Dear colleague,

Suppose that Cl₂ fills neighbouring sites along one side of a Si(100) dimer row, and that you change one condition of the pulse or of the row. Which way does the chlorine coverage move, and how far? I take five changes in turn: pressure, temperature, row length, sites occupied beforehand, and Cl atoms in the gas. For each I first predict the answer by reasoning and then calculate it.

## The reference row

I model the side of the row as an endless line of equivalent sites, one per dimer, all empty at $t=0$. A molecule dissociates onto two adjacent empty sites of this line; adsorption across a dimer or between rows is excluded from the model. Each empty pair fills at random at the rate $k$, whatever the state of the other sites. Adsorbed atoms do not hop, desorb or etch during the pulse. The coverage $\theta$ is the number of Cl atoms per site of the line. These premises hold throughout, except where a change replaces one of them.

Let $P_n$ be the probability that $n$ given consecutive sites are all empty. Such a run is destroyed by a molecule landing on one of its $n-1$ inner pairs. It is also destroyed by a molecule straddling either end, which requires an empty run of $n+1$ sites. Hence

$$\frac{dP_n}{dt}=-(n-1)kP_n-2kP_{n+1},\qquad n\ge 1. \tag{1}$$

The trial form $P_n=f\,g^{\,n-1}$ reduces all these equations to two:

$$\frac{dg}{dt}=-kg,\qquad \frac{df}{dt}=-2kgf. \tag{2}$$

Write $\tau=kt$ for the exposure and $u=1-e^{-\tau}$. The empty row has $f=g=1$ at the start, so $g=e^{-\tau}$ and $f=e^{-2u}$. Since $\theta=1-P_1$,

$$\theta=1-\exp\left[-2\left(1-e^{-kt}\right)\right]. \tag{3}$$

At long times the probability of an empty pair, $P_2=e^{-\tau}P_1$, tends to zero, while $P_1$ tends to $e^{-2}$. The remaining vacancies are isolated, and no molecule can use them. The row jams at the plateau $\theta_J=1-e^{-2}$, which is 0.8647.

For the rate I take an ideal gas of molecules of mass $m$, at constant pressure $p$ and at the temperature $T$ of the surface. The Hertz–Knudsen flux, multiplied by a capture area $A$ per pair and an activation factor, gives

$$k=\frac{A\,p}{\sqrt{2\pi m k_BT}}\,e^{-E_a/k_BT}. \tag{4}$$

I assume $A$ = 0.3 nm² and a barrier $E_a$ = 0.1 eV, both independent of temperature. The numbers below therefore belong to this model and are not properties of silicon. The reference pulse lasts 2 s at 0.01 Pa and 300 K, with $m$ = 70.9 amu. It has $k$ = 1.13 s⁻¹ and $\tau$ = 2.27, and it ends at $\theta$ = 0.8334.

## 1. You double the pressure

**Reasoning.** Pressure multiplies the rates of all pairs by the same factor. It speeds up the sequence of landings without changing the probability of any particular order, so the plateau cannot move. At fixed pulse length, doubling the pressure adds a second exposure $\tau$. If the pairs left by the first exposure were independent, a fraction $u$ of them would fill, each with two atoms. I therefore expect a gain of about $2P_2u$, or 0.0310. Overlapping pairs exclude each other, so the true gain should be smaller.

**Calculation.** Doubling $\tau$ raises $u$ by $ue^{-\tau}$, and Eq. (3) gives

$$\theta(2\tau)-\theta(\tau)=P_1\left[1-\exp\left(-2ue^{-\tau}\right)\right],$$

with $P_1$ and $u$ taken at the reference exposure. The inequality $1-e^{-y}\le y$ confirms that $2P_2u$ is an upper bound. The gain is 0.0283. Halving the pressure has a larger effect, a loss of 0.0912.

For small changes of the rate, from any cause, the response is

$$S=\frac{\partial\theta}{\partial\ln k}=2\tau e^{-\tau}(1-\theta). \tag{5}$$

It equals 0.0783 for the reference pulse and vanishes as the row jams.

Pressure does control how long you must wait. The shortfall from the plateau is $\delta=e^{-2}\left[\exp(2e^{-\tau})-1\right]$, so a chosen shortfall $0<\delta<\theta_J$ is reached at

$$t_\delta=-\frac1k\ln\left[\tfrac12\ln\left(1+e^2\delta\right)\right].$$

For $\delta$ = 0.01 this takes 2.94 s at the reference pressure and 1.47 s at twice that pressure.

## 2. You raise the temperature at fixed pressure

**Reasoning.** Two effects compete. Warming raises the activation factor, but it lowers the flux, because the gas density falls as $1/T$ while the mean speed rises as $T^{1/2}$. A high barrier should therefore give a gain and a vanishing barrier a loss. As long as the atoms stay immobile, temperature acts through $k$ alone, and the plateau again stays where it is.

**Calculation.** Differentiating Eq. (4) and using Eq. (5) gives, to first order in $\Delta T$,

$$\Delta\theta=S\left(\frac{E_a}{k_BT}-\frac12\right)\frac{\Delta T}{T}.$$

The sign changes at $E_a=k_BT/2$, which is 12.9 meV at the reference temperature. The assumed barrier lies above this value. On warming to 310 K the first-order formula predicts a gain of 0.0088. The full Eqs. (3) and (4) give a rate larger by a factor of 1.11 and a gain of 0.0077.

Now set the barrier to zero and reduce $A$ so that the reference rate is unchanged. The same warming then multiplies $k$ by 0.984, and the coverage falls by 0.0013.

## 3. You cut the row into short segments

Let the row consist of segments of $N$ sites, with ends that no molecule can bridge.

**Reasoning.** Consider a closed ring of $N+2$ sites. Wherever the first molecule lands, it leaves an open segment of $N$ sites, so ring and segment jam with the same mean number of vacancies. If a long ring has the vacancy fraction of the endless line, that number is $(N+2)e^{-2}$. Each segment should thus carry $2e^{-2}$ extra vacancies, and the plateau should fall by $2e^{-2}/N$. For $N$ = 20 I predict a loss of 0.0135.

**Calculation.** Let $M_N(\tau)$ be the mean number of empty sites on a segment, with $M_N(0)=N$ and $M_0=0$. In the first interval $d\tau$, each of the $N-1$ pairs fills with probability $d\tau$ and leaves two independent pieces of $j$ and $N-2-j$ sites. Summing over the positions gives

$$\frac{dM_N}{d\tau}=-(N-1)M_N+2\sum_{j=0}^{N-2}M_j .$$

The generating function $G=\sum_{N\ge1}M_Nx^N$, with $|x|<1$, then obeys

$$\frac{\partial G}{\partial\tau}=G-x\frac{\partial G}{\partial x}+\frac{2x^2}{1-x}\,G .$$

Substitution shows that $G=x\,e^{-2ux}/(1-x)^2$ solves this equation and has the required initial value $x/(1-x)^2$. Its coefficients are

$$M_N=\sum_{j=0}^{N-1}(N-j)\frac{(-2u)^j}{j!}=(N+2u)\,e^{-2u}+R_N. \tag{6}$$

The second form follows by extending the sum to infinity. For $N\ge2$ the added terms alternate in sign and do not grow in size, so $|R_N|\le(2u)^{N+1}/(N+1)!$.

The coverage is $1-M_N/N$. At jamming $u=1$, and Eq. (6) reproduces the ring argument up to $R_N$. For $N$ = 20 the bound on $|R_N|$ is 4.1 × 10⁻¹⁴, and the plateau is 0.8511, lower by the predicted amount.

The shortest segments need the finite sum. A segment of two sites fills completely, which reverses the sign of the effect, and one of three sites stops at $2/3$. From $N=4$ onward the bound on $|R_N|$ is smaller than $2e^{-2}$. Cutting therefore lowers the plateau for every $N\ge3$.

## 4. You start with some sites already occupied

Let each site be blocked before the pulse, independently of the others, with probability $b$. The blockers are immobile and contain no chlorine.

**Reasoning.** A lone blocker does two things. It removes one site, which would have held $1-e^{-2}$ chlorine atoms on average. It also cuts the row, which by the previous section costs another $2e^{-2}$. Each blocker should thus cost $1+e^{-2}$, or 1.14 atoms, more than the one site it occupies. For $b$ = 0.05 I predict that the plateau falls by 0.0568.

**Calculation.** Put $q=1-b$. Equation (1) is unchanged, but now $P_n(0)=q^n$, so $f=g=q$ at the start. Equations (2) give $g=qe^{-\tau}$ and $P_1=qe^{-2qu}$. The chlorine coverage, counted per site of the whole line, is the loss of empty sites:

$$\theta=q\left(1-e^{-2qu}\right). \tag{7}$$

At $u=1$ its slope with respect to $b$ at $b=0$ is $-(1+e^{-2})$, as predicted. For the chosen $b$ the plateau is 0.8079, a loss of 0.0568.

Now let the blockers be Cl atoms themselves, placed at random by a predose. Each contributes one atom and costs $1+e^{-2}$, so a small predose should *lower* the plateau, by $be^{-2}$, or 0.0068. Adding $b$ to Eq. (7) gives the total coverage

$$\theta_{\rm tot}=1-qe^{-2qu},$$

and the calculated loss at jamming is 0.0068.

The vacancy fraction $qe^{-2q}$ peaks at $q=1/2$, where the plateau has its minimum $1-1/(2e)$, or 0.816. The predose breaks even at the second root of $qe^{-2q}=e^{-2}$, which corresponds to $b$ = 0.797. It raises the plateau when it covers more than this fraction of the sites.

## 5. You supply Cl atoms during the pulse

Return to the endless empty row, and let atoms fill each empty site at the rate $rk$ while the molecular rate $k$ stays fixed. I assume $r$ = 0.1.

**Reasoning.** Atoms can enter isolated vacancies, so the coverage should now tend to one. If they left the molecular filling undisturbed, they would remove a fraction $1-e^{-r\tau}$ of the reference vacancies, a gain of 0.0338. But atoms that arrive early cut the row, as the predose did, so the gain should be smaller than this.

**Calculation.** A run of $n$ empty sites offers $n$ targets to the atoms, which adds $-nrkP_n$ to the right side of Eq. (1). The same trial form gives $dg/dt=-(1+r)kg$ and $df/dt=-k(r+2g)f$. Therefore

$$1-\theta=\exp\left[-r\tau-\frac{2\left(1-e^{-(1+r)\tau}\right)}{1+r}\right]. \tag{8}$$

The second term in the exponent is $-2\int_0^\tau e^{-(1+r)s}\,ds$. Its magnitude shrinks as $r$ grows, which proves that the estimate is an upper bound. The sign of the net effect follows from

$$\frac{\partial\ln(1-\theta)}{\partial r}=-\int_0^\tau\left[1-2s\,e^{-(1+r)s}\right]ds .$$

Since $2se^{-s}\le2/e<1$, the integrand is positive for all $r\ge0$. A steady supply of atoms thus raises the coverage at every $t>0$, although a small predose lowers the plateau.

For the reference pulse the gain is 0.0161. At long times the vacancies decay as $e^{-rkt}$, and the coverage reaches 0.99 after 24.6 s.

## What this means for an etch cycle

Suppose that the removal step takes off an amount of silicon proportional to the chlorine coverage, and that every cycle starts from the same state of the row. The relative change in etch per cycle then equals the relative change in coverage at the end of the pulse. The table collects the results for the pulse of 2 s and for the long-pulse limit.

| Change | Coverage after the pulse | Change in etch per cycle (%) | Long-pulse coverage |
|---|---|---|---|
| None | 0.8334 | 0 | 0.8647 |
| Pressure doubled | 0.8617 | +3.4 | 0.8647 |
| Pressure halved | 0.7422 | −10.9 | 0.8647 |
| Warmed to 310 K | 0.8411 | +0.9 | 0.8647 |
| Segments of 20 sites | 0.8185 | −1.8 | 0.8511 |
| Fraction 0.05 blocked | 0.7769 | −6.8 | 0.8079 |
| Fraction 0.05 predosed with Cl | 0.8269 | −0.8 | 0.8579 |
| Atoms during the pulse, $r$ = 0.1 | 0.8496 | +1.9 | 1 |

Varying the pulse length sorts the changes in the table into three groups. Pressure and temperature rescale the time axis: by Eq. (3), a plot of $\ln\left[1+\tfrac12\ln(1-\theta)\right]$ against $t$ remains a straight line through the origin, with slope $-k$. Blockers, a small predose and cutting the row into segments of three or more sites all lower the plateau, and no longer pulse of Cl₂ recovers that loss. Atoms supplied during the pulse carry the coverage past $1-e^{-2}$ and on towards one.

The pulse length $t$ varies in the plot, which shows the coverage at 300 K for the reference row at 0.01 Pa and for five changes made one at a time. Doubling the pressure only brings the row to $\theta_J$ sooner, while segments of 20 sites and a blocked or predosed fraction $b$ = 0.05 level off below it, the blocked row lowest. Only the curve with atoms in the gas, at $r$ = 0.1, crosses $\theta_J$ and keeps rising.

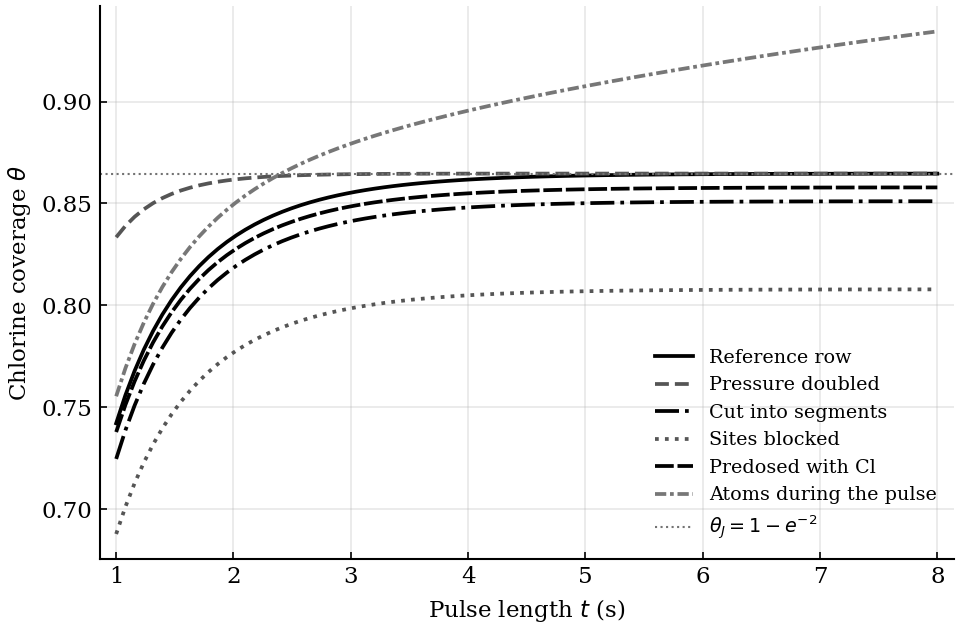

